# Abraham depinning transition in two dimensions

An interface bound to a wall by weakened bonds leaves it at a temperature $T_w$ below the bulk critical temperature. Part A derives $T_w$ for the square Ising lattice. Part B derives the lengths and the specific heat for a solid-on-solid (SOS) chain.

## A. Ising lattice: where the interface unbinds

**Premises.** Rows $j=0,\dots,L+1$ run along the wall. All nearest-neighbour couplings are $J>0$, except that the bonds between rows 0 and 1 are $aJ$ with $0<a<1$. Row 0 is fixed at $+$. Row $L+1$ is fixed at $-$ (one interface) or at $+$ (none). Write $\theta=J/k_BT$ and define $\theta^*$ by $\tanh\theta^*=e^{-2\theta}$, so that
$$\sinh 2\theta\,\sinh 2\theta^*=1,\qquad \cosh 2\theta^*=\coth 2\theta .$$
The bulk is ordered: $\theta>\theta^*$. The number of columns goes to infinity first, then $L$.

**Transfer operator.** Up to a scalar factor, adding a column multiplies by $V=V_1^{1/2}V_2V_1^{1/2}$, with
$$V_1=\exp\Big(\theta^*\sum_{j=1}^{L}\sigma^x_j\Big),\qquad V_2=\exp\Big(\sum_{j=0}^{L}\theta_j\,\sigma^z_j\sigma^z_{j+1}\Big),$$
where $\theta_0=a\theta$ and $\theta_j=\theta$ otherwise. Define the anticommuting operators, each with square 1,
$$\alpha_j=\Big(\prod_{i<j}\sigma^x_i\Big)\sigma^z_j,\qquad \beta_j=\Big(\prod_{i<j}\sigma^x_i\Big)\sigma^y_j .$$
Then $\sigma^x_j=i\alpha_j\beta_j$ and $\sigma^z_j\sigma^z_{j+1}=i\beta_j\alpha_{j+1}$. Thus $V$ is built from exponentials of bilinears in $\beta_0,\alpha_1,\beta_1,\dots,\beta_L,\alpha_{L+1}$. It has $L+1$ fermion modes, and its eigenvalues are $\exp[\tfrac12\sum_k\gamma_k(1-2n_k)]$ with $\gamma_k\ge0$ and $n_k=0,1$.

**The interface is one fermion.** The product $\prod_{j=0}^{L} i\beta_j\alpha_{j+1}=\sigma^z_0\sigma^z_{L+1}$ contains every operator of the set once. It therefore anticommutes with each mode operator and equals the fermion parity up to a sign. Griffiths' inequality for ferromagnetic couplings gives $Z_{++}\ge Z_{+-}$, so the vacuum belongs to the $++$ sector. The largest $+-$ eigenvalue then has one fermion in the lowest mode. The interfacial free energy per column, in units of $k_BT$, is $\gamma_{\min}$.

**Mode equation.** Put $B_j=-i\beta_j$. From the anticommutators, conjugation by $V_1^{1/2}$ gives, for $1\le j\le L$,
$$\alpha_j\to\cosh\theta^*\alpha_j+\sinh\theta^*B_j,\qquad B_j\to\cosh\theta^*B_j+\sinh\theta^*\alpha_j,$$
and conjugation by $V_2$ gives
$$\alpha_{j+1}\to\cosh2\theta_j\,\alpha_{j+1}-\sinh2\theta_j\,B_j,\qquad B_j\to\cosh2\theta_j\,B_j-\sinh2\theta_j\,\alpha_{j+1}.$$
Let $R$ be the linear map for $V$; its eigenvalues are $e^{\pm\gamma_k}$. Changing the sign of all $B_j$ inverts each factor of $R$, hence turns $R$ into $R^{-1}$. So $(R+R^{-1})/2$, with eigenvalues $\cosh\gamma_k$, does not mix the $\alpha_j$ with the $B_j$. Collecting the $\alpha$ part of $R\alpha_j$ gives the diagonal element
$$\cosh^2\!\theta^*\cosh 2\theta_{j-1}+\sinh^2\!\theta^*\cosh2\theta_j$$
and the off-diagonal element $-\tfrac12\sinh2\theta\sinh2\theta^*=-\tfrac12$. With $L\to\infty$, amplitudes $\psi_j$ near the wall obey
$$\cosh\gamma\,\psi_j=\cosh2\theta\cosh2\theta^*\,\psi_j-\tfrac12(\psi_{j+1}+\psi_{j-1}),\quad j\ge2,$$
$$\cosh\gamma\,\psi_1=\big[\cosh2\theta\cosh2\theta^*-\cosh^2\!\theta^*(\cosh2\theta-\cosh2a\theta)\big]\psi_1-\tfrac12\psi_2 .$$
This is hopping on a half-line with one attractive site.

**Bound state.** Extended modes $e^{\pm iqj}$ have $\cosh\gamma=\cosh2\theta\cosh2\theta^*-\cos q$, with lowest value $\gamma_0=2(\theta-\theta^*)$. For a localised mode set $\psi_j=w^{-j}$. The equation at $j=1$ agrees with the one for $j\ge2$ if $\cosh^2\!\theta^*(\cosh2\theta-\cosh2a\theta)\,w^{-1}=\tfrac12$. Since $2\cosh^2\!\theta^*=1+\coth2\theta=e^{2\theta}/\sinh2\theta$,
$$w=\frac{e^{2\theta}(\cosh2\theta-\cosh2a\theta)}{\sinh2\theta},\qquad \cosh\gamma_b=\cosh2\theta\cosh2\theta^*-\tfrac12\Big(w+\frac1w\Big).$$
The mode decays if $w>1$, and then $\gamma_b<\gamma_0$. The far wall is the mirror image of a wall with $a=1$, where the attraction vanishes, so it binds nothing. The interface unbinds at $w=1$:
$$\boxed{\,e^{2\theta}\,[\cosh 2\theta-\cosh 2a\theta]=\sinh 2\theta\,}$$

**One transition for each $a$.** Factoring the hyperbolic functions gives
$$w=e^{2\theta}\big(1-e^{-2(1-a)\theta}\big)\,\frac{1-e^{-2(1+a)\theta}}{1-e^{-4\theta}} .$$
With the decreasing function $g(y)=y/(e^y-1)$,
$$\frac{d\ln w}{d\theta}=2+\frac{g(2(1-a)\theta)+g(2(1+a)\theta)-g(4\theta)}{\theta}>2 .$$
At bulk criticality $\sinh2\theta=1$ and $w=(1+\sqrt2)(\sqrt2-\cosh2a\theta)<1$, while $w\to\infty$ as $\theta\to\infty$. Hence there is one $T_w$ below the bulk critical temperature, and $w-1\propto T_w-T$ near it.

**Singularity.** Subtracting the two dispersion values gives $\cosh\gamma_0-\cosh\gamma_b=(w-1)^2/2w$, so $\gamma_0-\gamma_b\simeq(w-1)^2/(2\sinh\gamma_0)$. The mode's decay length $1/\ln w$ grows as $(T_w-T)^{-1}$ and the inverse gap $1/(\gamma_0-\gamma_b)$ as $(T_w-T)^{-2}$. The free energy changes quadratically on one side of $T_w$, so its second derivative, and with it the surface specific heat, jumps.

## B. SOS chain with a contact energy

**Premises.** Column $n$ has an integer height $h_n\ge0$, and the energy is
$$H=E\sum_n|h_{n+1}-h_n|-\varepsilon\sum_n\delta_{h_n,0},\qquad E,\varepsilon>0 .$$
Put $t=e^{-E/k_BT}$ and $u=\varepsilon/k_BT$. The transfer matrix is $\mathcal T_{hh'}=t^{|h-h'|}e^{u\delta_{h',0}}$.

**Bound state.** For $h\ge1$ the kernel satisfies
$$t^{|h+1-h'|}+t^{|h-1-h'|}-(t+t^{-1})\,t^{|h-h'|}=-(t^{-1}-t)\,\delta_{hh'} .$$
An eigenvector therefore obeys a second-order recurrence with reciprocal roots, and a normalisable one is $\psi_h=x^h$ with $|x|<1$, from $h=0$ on. Summing the geometric series,
$$(\mathcal T\psi)_h=\lambda x^h+t^h\Big[e^u-\frac{x}{x-t}\Big],\qquad \lambda=\frac{1-t^2}{1+t^2-t(x+1/x)} .$$
The bracket must vanish:
$$x=\frac{t}{1-e^{-u}} .$$
As $T$ rises from 0 to infinity, $x$ rises from 0 to infinity. The chain is bound for $x<1$ and unbinds at
$$e^{-E/k_BT_w}+e^{-\varepsilon/k_BT_w}=1 .$$
An Ising interface with coupling $J=E/2$ has step energy $E$ and contact gain $\varepsilon=(1-a)E$. With these, the formula for $w$ in Part A reads $w=x^{-1}(1-e^{-2(1+a)\theta})/(1-e^{-4\theta})$, so the two conditions coincide as $\theta\to\infty$.

The two unbinding temperatures draw together as $a$ approaches 1, while for strongly weakened wall bonds the SOS value rises above the bulk critical temperature, which the Ising value reaches only at $a=0$. The curves show $k_BT_w/J$ from the two conditions against $a$, with $E=2J$ and $\varepsilon=2(1-a)J$ for the chain; in each model the interface is bound below its curve.

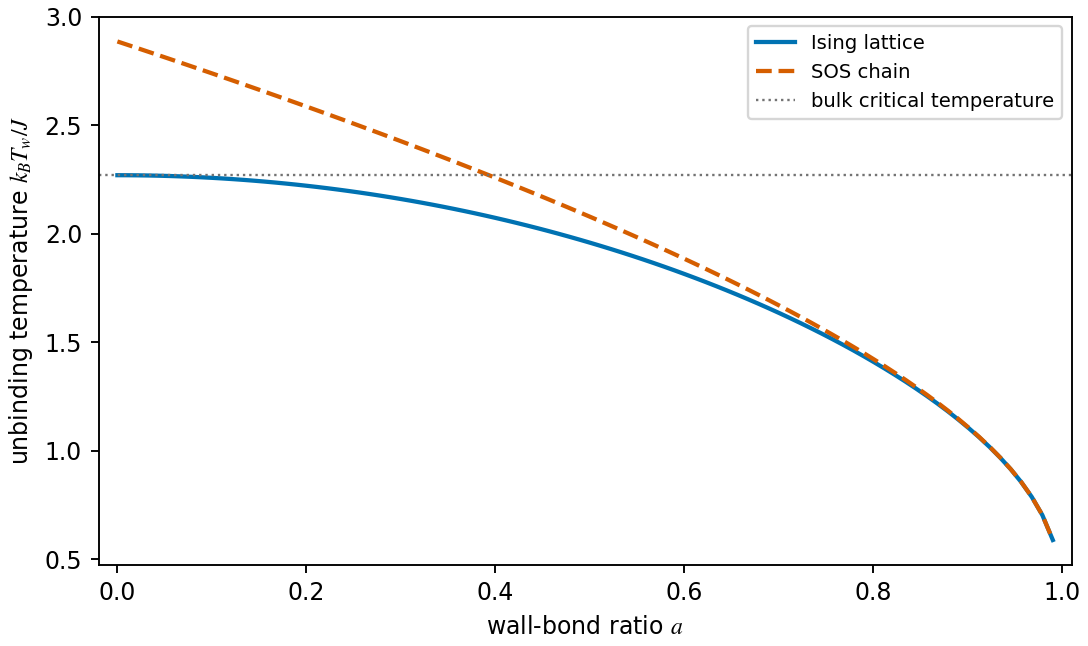

**Perpendicular lengths.** In symmetrised form the eigenvector is $e^{u\delta_{h,0}/2}x^h$, so $P(h)\propto e^{u\delta_{h,0}}x^{2h}$. With $e^u=x/(x-t)$ the sums give
$$\ell=\langle h\rangle=\frac{x(x-t)}{(1-x^2)(1-tx)},\qquad \langle h^2\rangle=\ell\,\frac{1+x^2}{1-x^2},\qquad \xi_\perp^2=\langle h^2\rangle-\ell^2 .$$
As $x\to1$, both $\ell$ and $\xi_\perp$ approach $1/[2(1-x)]$.

**Parallel length.** The contact term changes the symmetrised kernel by a finite-rank matrix, so by Weyl's theorem the continuous spectrum keeps its top $\lambda_0=(1+t)/(1-t)$. Subtracting inverse eigenvalues,
$$\frac{\lambda_0}{\lambda}=1-\frac{t(1-x)^2}{x(1-t)^2},\qquad \xi_\parallel=\frac{1}{\ln(\lambda/\lambda_0)}\simeq\frac{(1-t)^2}{t(1-x)^2} .$$

**Scaling and specific heat.** Let $\kappa=dx/dT$ at $T_w$. Differentiating $\ln x$ and using $1-e^{-u}=t$ there,
$$\kappa=\frac{E+\varepsilon(1-t)/t}{k_BT_w^2}>0 .$$
With $1-x\simeq\kappa(T_w-T)$,
$$\ell\simeq\xi_\perp\simeq\frac{1}{2\kappa(T_w-T)},\qquad \xi_\parallel\propto(T_w-T)^{-2} .$$
The free energy per column is $-k_BT\ln\lambda$ below $T_w$ and $-k_BT\ln\lambda_0$ above. Their difference is $-k_BT\,t\kappa^2(T_w-T)^2/(1-t)^2$ to leading order. From $C=-T\,\partial^2F/\partial T^2$, the specific heat just below $T_w$ exceeds that just above by
$$\Delta C=\frac{2k_B\,t\,(\kappa T_w)^2}{(1-t)^2}\quad\text{per column, with } t \text{ taken at } T_w .$$

## Numerical illustration

Take a model SOS chain with an assumed step energy $E=$ 40 meV and an assumed contact energy $\varepsilon=$ 10 meV. The unbinding condition gives $T_w=$ 360 K. Lengths are in lattice spacings.

| $T$ (K) | $x$ | $\ell$ | $\xi_\perp$ | $\xi_\parallel$ |
|---|---|---|---|---|
| 300 | 0.663 | 0.622 | 1.10 | 16.6 |
| 350 | 0.941 | 7.36 | 8.15 | 544 |

All three lengths are larger at the higher temperature. The specific-heat jump is $\Delta C=$ 4.79 $k_B$ per column.

The Ising lattice with the same step and contact energies has $J=E/2$ and $a=1-\varepsilon/E=$ 0.750. Its boxed condition gives $T_w=$ 355 K.